Lecturer: Chromium lies on the front face of a silicon solar wafer of thickness W = 200 µm. The areal dose is N = 10¹¹ cm⁻², and it is driven in at 900 °C, which is T = 1173.15 K. We change one thing at a time: the dose, the tolerance on uniformity, the thickness, the temperature, the sharing of the dose between the faces, and the condition at the back face. Which way, and how far, do the final bulk level and the time needed to reach it move? Predict first, then calculate.

Student: I can't predict anything until I know what the metal is allowed to do.

Lecturer: Then here is the model. The depth x runs from the front face, x = 0, to the back face, x = W. The dose is laterally uniform, and at t = 0 all of it is dissolved in a sheet of vanishing thickness just inside the front face. There are no traps, no precipitates and no solubility limit. The concentration C(x,t) obeys

∂C/∂t = D ∂²C/∂x²,

with a diffusivity D independent of position, time and concentration. No metal crosses either face, so ∂C/∂x = 0 at both. I assume D = 5 × 10⁻⁷ cm²/s at our temperature, and an Arrhenius law with an assumed activation energy E = 1.0 eV. The times we obtain therefore belong to this model of chromium in silicon.

Student: With no losses, a flat profile has to sit at C∞ = N/W, which is 5.00 × 10¹² cm⁻³. But conservation doesn't tell me that the profile becomes flat, or when.

Lecturer: Expand it in the functions cos(nπx/W), with n = 0, 1, 2, …, which have zero slope at both faces. The diffusion equation makes mode n decay as exp(−n²t/τ), where

τ = W²/(π²D).   (1)

The initial sheet has overlap N with each mode, since each cosine equals 1 at x = 0. The square of the cosine integrates over the wafer to W for n = 0 and to W/2 for the others. With q = exp(−t/τ), and the sum taken over n ≥ 1,

C(x,t) = (N/W) [1 + 2 Σ q^(n²) cos(nπx/W)].   (2)

As t grows, q tends to zero and C tends to N/W. Define the relative deviation δ = C/C∞ − 1. At the two faces,

δ(0,t) = 2(q + q⁴ + q⁹ + …),
δ(W,t) = −2(q − q⁴ + q⁹ − …).

No cosine exceeds 1 in magnitude, so no depth deviates more than the front face does. Keep the first term and set 2q equal to a small tolerance d. That gives the homogenisation time

t_h = τ ln(2/d) = (W²/(π²D)) ln(2/d).   (3)

Student: You dropped infinitely many terms, and you got one time for both faces. The metal starts at the front. Why should the two faces finish together?

Lecturer: The slowest mode, cos(πx/W), is antisymmetric about the mid-plane, so its surplus at the front equals its deficit at the back. The remaining terms can be bounded. For whole n ≥ 1 we have n² − 1 ≥ 3(n − 1), so a geometric series bounds the front sum. The back sum alternates with shrinking terms, so it lies between its first two partial sums. Hence

2q < δ(0,t) < 2q/(1 − q³),
2q(1 − q³) < |δ(W,t)| < 2q.   (4)

At t_h we have q = d/2, so (3) holds for either face provided (d/2)³ ≪ 1. We take d = 0.01, for which (d/2)³ = 1.25 × 10⁻⁷. Our reference case is then τ = 81.1 s, ln(2/d) = 5.30 and t_h = 429 s.

Student: First change: ten times the dose. There is ten times as much metal to move. Shouldn't that take longer?

Lecturer: What happens to the gradients that move it?

Student: They are ten times as steep, so the fluxes are ten times as large. The factors cancel, and I predict a higher level reached in the same time.

Lecturer: Equation (2) agrees, because N multiplies the whole profile and drops out of δ. The level becomes 5.00 × 10¹³ cm⁻³ and t_h stays at 429 s.

Student: That is because you chose a relative tolerance. Suppose I insist on the same absolute difference between the face and the final level as before.

Lecturer: Then you have divided d by ten, and that is our second change. The deviation decays exponentially, so each factor of ten costs the same extra time. Predict an increase by a fixed amount, with no effect of the tolerance on the level. From (3), the addition is τ ln 10 = 187 s. The time goes from 429 s to 616 s, so a tolerance ten times as tight costs 43 % more time.

Student: Third change: back to the original dose and tolerance, but a wafer 150 µm thick. The same metal has less room, so the level rises. The distance is 3/4 of what it was. Why shouldn't the time be 3/4 too?

Lecturer: Because the thickness enters twice. For a given concentration difference ΔC across the wafer, the amount to be moved per unit area scales as W ΔC, and the flux that moves it scales as D ΔC/W. The time is their ratio, in which ΔC cancels, and scales as W²/D.

Student: Then the level should go up by 4/3 and the time down to 9/16. Calculating, I get C∞ = 6.67 × 10¹² cm⁻³ and t_h = 242 s. The thinner wafer becomes uniform sooner, at a higher concentration.

Lecturer: Fourth change: the original wafer, cooled by ΔT = 50 K to 850 °C.

Student: N/W contains no temperature, so the level stays. Diffusion slows, so the time grows. But the absolute temperature falls by just 4.3 %. Can the time change by much more than that?

Lecturer: It can, because the temperature sits in an exponent. With k the Boltzmann constant, our Arrhenius law reads

D(T′) = D(T) exp[−(E/k)(1/T′ − 1/T)].

Since t_h is proportional to 1/D, its logarithmic slope is ∂(ln t_h)/∂(ln T) = −E/(kT) = −9.89. Multiply that by your fractional change in temperature, and the linear prediction is an increase of 42 %. For the calculation put T′ = T − ΔT. The ratio of the new time to the old is

r = exp[(E/(kT)) (ΔT/T′)] = 1.55,   (5)

so t_h = 667 s, an increase of 55 %.

Student: Your prediction came out low. Is that an accident of the numbers?

Lecturer: It follows from (5) for any cooling step. The fraction ΔT/T′ exceeds ΔT/T, and exp(z) exceeds 1 + z for positive z. Both make the true increase larger than the linear one. Heating by the same 50 K gives t_h = 287 s, a decrease of 33 %, so the response is asymmetric.

Student: Suppose I cool the furnace but keep the old time of 429 s. Is the deviation then r times d?

Lecturer: No, r divides the exponent. The new time constant is rτ, so q = (d/2)^(1/r), and the deviation at either face is

|δ| ≈ 2(d/2)^(1/r) = 0.066.

That is 6.6 times the tolerance. By (4), the relative error from keeping one term is about q³ = 3.6 × 10⁻⁵. To meet the tolerance in the old time you could restore W²/D by thinning the wafer to W/√r = 160 µm, and the level would then rise by the factor √r = 1.25.

Student: Fifth change: the original temperature and total dose, but half of the dose on each face. The level is still N/W. Equation (1) contains neither the dose nor its position, so how could the time change?

Lecturer: Equation (1) gives the time constant of the slowest mode, but the initial profile decides whether that mode is present. By symmetry no metal now crosses the mid-plane. Each half is therefore a closed wafer of thickness W/2 with a dose N/2 on one face. Predict the same level in a quarter of the time.

Student: I'd like to see that in the series.

Lecturer: Put a fraction f on the front and 1 − f on the back. At the back, cos(nπ) = (−1)ⁿ, so term n of (2) acquires the factor f + (1 − f)(−1)ⁿ. That is 1 for even n and a = 2f − 1 for odd n. Take f ≥ 1/2, so that the front face still has the largest deviation:

δ(0,t) = 2(aq + q⁴ + aq⁹ + …).   (6)

For equal shares a = 0 and the odd modes vanish. Setting 2q⁴ = d gives the time (τ/4) ln(2/d) = 107 s, a quarter of the reference value.

Student: That rests on a perfect balance. If the front gets a fraction f = 0.6, do I keep most of the gain?

Lecturer: Reason from (6). The slow mode returns with amplitude a = 0.2, and its exponent is a quarter of that of the next mode, so it takes over at late times. A smaller amplitude subtracts a fixed time, as a looser tolerance would, and leaves the time constant at τ. Setting 2aq = d gives

t = τ ln(2a/d) = 299 s.

This requires the second term of (6) to be small against the first. Their ratio at that time is q³/a = d³/(8a⁴) = 7.8 × 10⁻⁵. You save 130 s, against 322 s for equal shares, so you keep less than half of the gain.

The plot below shows the time at which the series (6) falls to d = 0.01 against the imbalance a, with τ = 81.1 s held fixed, together with the larger of the two one-term times, (τ/4) ln(2/d) and τ ln(2a/d). These two cross at a = (d/2)^(3/4) = 0.019, or f = 0.509, and you keep nearly the whole gain only for a smaller imbalance than that. Well beyond the crossing the slow mode sets the time, and each factor of ten in a costs 187 s.

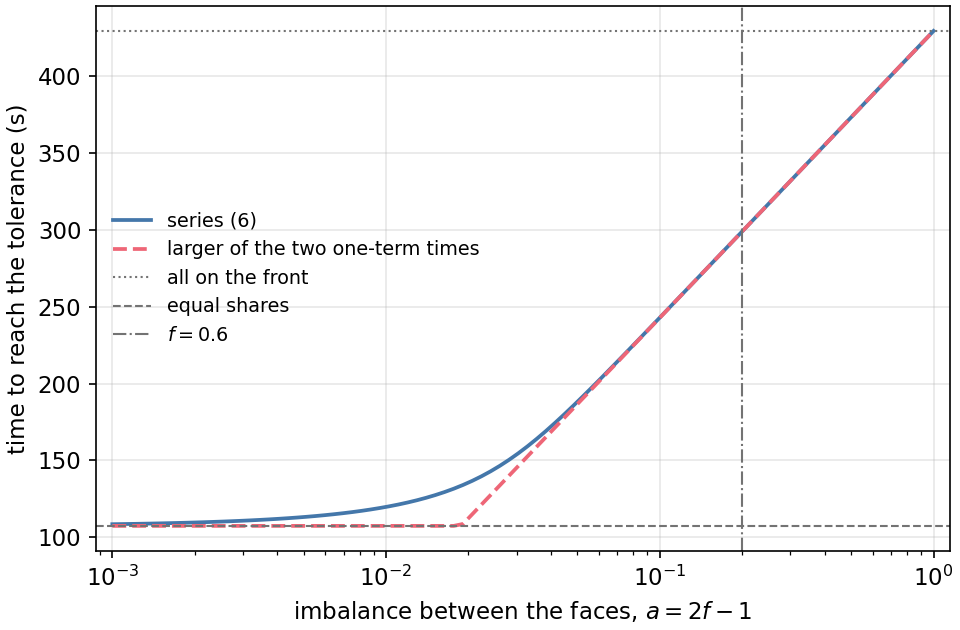

Student: Sixth change: all of the dose on the front again, but the back face captures each atom that reaches it. Won't a sink bring the wafer to its final state sooner?

Lecturer: That change removes the premise of no losses, so we have to rebuild the result. The back condition is now C(W,t) = 0, and the final level is zero. The slowest mode must be flat at the front and vanish at the back, so the wafer holds a quarter of a wavelength where it held a half. Doubling the wavelength multiplies the time constant by four. Predict a slower approach, to a different final state.

Student: Then the modes are cos[(2m + 1)πx/(2W)], with m = 0, 1, 2, …. Each starts with amplitude 2N/W, by the same overlap as before, and decays as exp[−(2m + 1)²t/(4τ)]. But I can't define a deviation relative to a final level of zero.

Lecturer: Use the fraction S of the dose that remains dissolved. Mode m integrates over the wafer to 2W(−1)ᵐ/[(2m + 1)π], so, summing over m ≥ 0,

S(t) = (4/π) Σ [(−1)ᵐ/(2m + 1)] exp[−(2m + 1)²t/(4τ)].   (7)

At the reference time of 429 s, when the closed wafer has just met its tolerance, S is still 0.339. The first term of (7) falls to d at

t = 4τ ln(4/(πd)) = 1570 s,

which is 3.66 times the reference time. The series alternates with shrinking terms, so the relative error in S at that time is below (πd/4)⁸/3 = 4.8 × 10⁻¹⁸.

Student: So, as factors on the reference level and the reference time, the changes give:

Ten times the dose: level × 10, time × 1.
Tolerance divided by ten: level × 1, time × 1.43.
Thickness 150 µm: level × 1.33, time × 0.5625.
Cooler by 50 K: level × 1, time × 1.55.
Hotter by 50 K: level × 1, time × 0.667.
Equal shares on the two faces: level × 1, time × 1/4.
A fraction 0.6 on the front, the rest on the back: level × 1, time × 0.696.
A capturing back face: final level zero, time × 3.66 to bring the dissolved fraction down to d.